Polarisability of H⁻ from the 1/Z expansion

PROBLEM

Two electrons in their singlet ground state are bound to a fixed point nucleus of charge Ze. The Hamiltonian is non-relativistic, and a static uniform field F points along z. The polarisability α is defined by E(F) = E(0) − ½αF² + …. All expansions are formal Rayleigh–Schrödinger series; convergence is not assumed.

(a) Find the first two terms of α in powers of 1/Z from one-electron solutions.
(b) Recast them as the polarisability of two independent electrons bound to a screened charge.
(c) Evaluate both forms for H⁻, with Z = 1, and compare them with α_ref = 206 a.u., a given datum of the exercise.
(d) Decide whether the two coefficients determine α at this Z.

Data: the Bohr radius is a₀ = 5.292 × 10⁻¹¹ m and the hartree is Eₕ = 27.21 eV. The atomic unit of polarisability is 1 a.u. = e²a₀²/Eₕ = 4πε₀a₀³ = 1.649 × 10⁻⁴¹ C m² V⁻¹.

SOLUTION

Where the power Z⁻⁴ comes from.

With lengths in a₀, energies in Eₕ and fields in Eₕ/(ea₀),

H = Σᵢ (−½∇ᵢ² − Z/rᵢ + Fzᵢ) + 1/r₁₂.

Measuring lengths in a₀/Z instead turns this into

H = Z² [h(1) + h(2) + λ/r₁₂],  h = −½∇² − 1/r + fz,

with the pure numbers λ = 1/Z and f = F/Z³. By inversion symmetry the eigenvalue W of the bracket is even in f, so write

W(f, λ) = W(0, λ) − ½(A₀ + A₁λ + …)f² + ….

Since E = Z²W and Z²f² = F²/Z⁴,

α = (A₀Z⁻⁴ + A₁Z⁻⁵ + …) a.u.  (1)

What is interchanged.

A₁ belongs to the λf² term of a double series. Expanding first in λ would call for the change that 1/r₁₂ makes in the two-electron wave function. Dalgarno's interchange theorem states that, for a non-degenerate level, the mixed coefficient is the same whichever perturbation is applied first. We therefore apply the field first.

At λ = 0 the spatial state is φ(1)φ(2), where hφ = ηφ and φ is real and normalised. First-order perturbation theory in λ gives

W = 2η + λ(ρ|ρ) + …,  (2)

where ρ = φ² and (ρ|ρ′) = ∬ ρ(1)ρ′(2)/r₁₂ d³r₁ d³r₂. Both η and ρ come from a one-electron problem.

How the orbital reduces to polynomials.

Put φ = φ₀(1 + fu + f²v + …) and η = −½ + η₂f² + …, with φ₀ = exp(−r)/√π. For any function g, the field-free operator h₀ obeys (h₀ + ½)(φ₀g) = φ₀Dg, where Dg = −½∇²g + ∂g/∂r. The first two orders in f are then

Du = −z,  Dv = η₂ − zu.

With Pₗ the Legendre polynomial in cos θ,

D(rⁿPₗ) = {n rⁿ⁻¹ − ½[n(n + 1) − l(l + 1)] rⁿ⁻²} Pₗ,

and matching powers gives u = −(r + r²/2) cos θ.

Let ⟨…⟩ be the average over ρ₀ = φ₀², for which ⟨rⁿ⟩ = (n + 2)!/2ⁿ⁺¹. Because h₀ is Hermitian, ⟨Dv⟩ = 0, so

η₂ = ⟨zu⟩ = −(⟨r²⟩ + ⟨r³⟩/2)/3 = −9/4.

Equation (2) gives A₀ = −4η₂ = 9.

Why the second-order orbital is needed.

The density is ρ = ρ₀ + fρ₁ + f²ρ₂ + …, with ρ₁ = 2uρ₀ and ρ₂ = (u² + 2v)ρ₀. Collecting f² in (2),

A₁ = −2[2(ρ₀|ρ₂) + (ρ₁|ρ₁)].  (3)

The potential of ρ₀ is spherical, so v enters through its angular average v̄. As cos²θ averages to 1/3,

Dv̄ = −9/4 + r²/3 + r³/6,

which is solved by

v̄ = k + 3r²/4 + r³/4 + r⁴/24.

What fixes the constant.

D annihilates k, but (2) requires φ to be normalised through order f², that is, ⟨u²⟩ + 2⟨v̄⟩ = 0. With ⟨u²⟩ = 43/8 and ⟨v̄⟩ = k + 81/16, this gives k = −31/4. The angular average of ρ₂ is then ρ₀w, where

w = −31/2 + 11r²/6 + 5r³/6 + r⁴/6,

and ⟨w⟩ = 0 expresses conservation of charge.

The spherical integral.

By Gauss's law the potential of ρ₀ is V₀ = 1/r − (1 + 1/r) exp(−2r). Using ∫₀^∞ rⁿ exp(−br) dr = n!/bⁿ⁺¹, its moments are

Mₙ = ⟨rⁿV₀⟩ = (n + 1)! [2⁻ⁿ − (n + 6)/4ⁿ⁺²].

Thus M₀ = 5/8, M₂ = 21/16, M₃ = 357/128 and M₄ = 1845/256, and

(ρ₀|ρ₂) = −31M₀/2 + 11M₂/6 + 5M₃/6 + M₄/6 = −1923/512.

The dipole integral.

Write ρ₁ = q(r) cos θ, with q = −(2r + r²) exp(−2r)/π. The angular integrations select the l = 1 term of the multipole expansion of 1/r₁₂ and supply a factor (4π/3)². The two orderings of the radii contribute equally, so

(ρ₁|ρ₁) = 2(4π/3)² ∫₀^∞ r³q(r) [∫ᵣ^∞ q(t) dt] dr.

The inner integral is −(r²/2 + 3r/2 + 3/4) exp(−2r)/π, which leaves

(ρ₁|ρ₁) = (32/9) ∫₀^∞ (2r⁴ + r⁵)(r²/2 + 3r/2 + 3/4) exp(−4r) dr = 267/256.

The answer to (a).

In (3) the spherical redistribution of charge contributes +15.02, and the repulsion between the two induced dipole densities contributes −2.09. Their sum is A₁ = 207/16, and (1) becomes

α = [9Z⁻⁴ + (207/16)Z⁻⁵ + …] a.u.  (4)

A check on w.

Replace 1/r₁₂ by 1/r₁ + 1/r₂. The same procedure gives −4⟨w/r⟩ = 36 in place of A₁. This replacement lowers the nuclear charge by one, so its polarisability is 9/(Z − 1)⁴ = 9Z⁻⁴ + 36Z⁻⁵ + … a.u., in agreement.

How the screening constant is chosen: the answer to (b).

Start from orbitals of nuclear charge ζ = Z − σ. The perturbation is now 1/r₁₂ − σ(1/r₁ + 1/r₂). The first-order correction is linear in the perturbation, so the two results above combine into

α = [9ζ⁻⁴ + (207/16 − 36σ)ζ⁻⁵ + …] a.u.

The correction vanishes at σ = 23/64, which gives the screening form

α_s = 9/(Z − 23/64)⁴ a.u.  (5)

Its expansion is 9Z⁻⁴ + 36σZ⁻⁵ + 90σ²Z⁻⁶ + …. Forms (4) and (5) therefore agree through Z⁻⁵. The Z⁻⁶ term of (5) comes from the chosen form, since no term of order λ² has been calculated.

The numbers for H⁻: the answer to (c).

At Z = 1 the leading term is 9 a.u. and the next is 12.9 a.u. Their ratio, 23/(16Z) = 1.44, exceeds one: the correction is larger than the term it corrects. The values to compare are

Two terms of (4): 21.9 a.u. = 3.62 × 10⁻⁴⁰ C m² V⁻¹
Screening form (5): 53.4 a.u. = 8.81 × 10⁻⁴⁰ C m² V⁻¹
Given value: 206 a.u. = 3.40 × 10⁻³⁹ C m² V⁻¹

Both estimates fail. The two-term sum is too small by a factor of 9.39, and the screening form by a factor of 3.86. To reproduce α_ref, the screening constant would have to be 0.543 instead of 0.359.

What the same order says about binding.

At zero field, (2) gives E = (−Z² + M₀Z)Eₕ. Removing one electron leaves the energy −½Z²Eₕ, so the detachment energy to this order is

Δ = (Z²/2 − 5Z/8)Eₕ.

It is negative for Z < 5/4, and at Z = 1 it equals −Eₕ/8 = −3.40 eV. The order of perturbation theory that supplies (4) thus places H⁻ above a hydrogen atom plus a free electron at rest.

What two coefficients leave open: the answer to (d).

For p > 23/(16Z), consider the functions

α(p) = 9Z⁻⁴ [1 − 23/(16pZ)]⁻ᵖ a.u.

Each reproduces both terms of (4), and p = 4 is the screening form (5). At Z = 1, the choice p = 2 gives 114 a.u., the limit p → ∞ gives 9 exp(23/16) = 37.9 a.u., and α(p) grows without bound as p decreases to 23/16. By continuity the family takes every value above 37.9 a.u., including α_ref at p = 1.71. The coefficients 9 and 207/16 fix the behaviour of α at large Z, but they do not determine the polarisability of H⁻.

How large must Z be before the choice of p stops mattering? The plot shows Z⁴α against Z for the two terms of (4) and for α(p) with p → ∞, p = 4, p = 2 and p = 1.71, the value that reproduces α_ref. At large Z the curves merge and approach the leading coefficient 9 a.u. together, but below about Z = 3 they fan out, and at Z = 1 they range from 21.9 to 206 a.u.

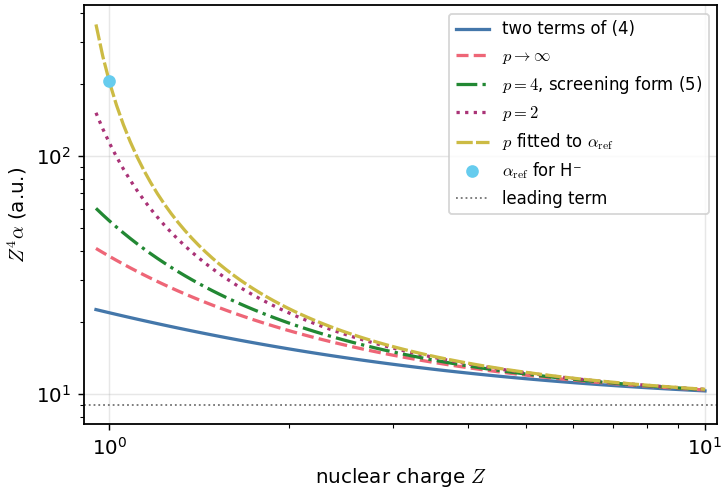

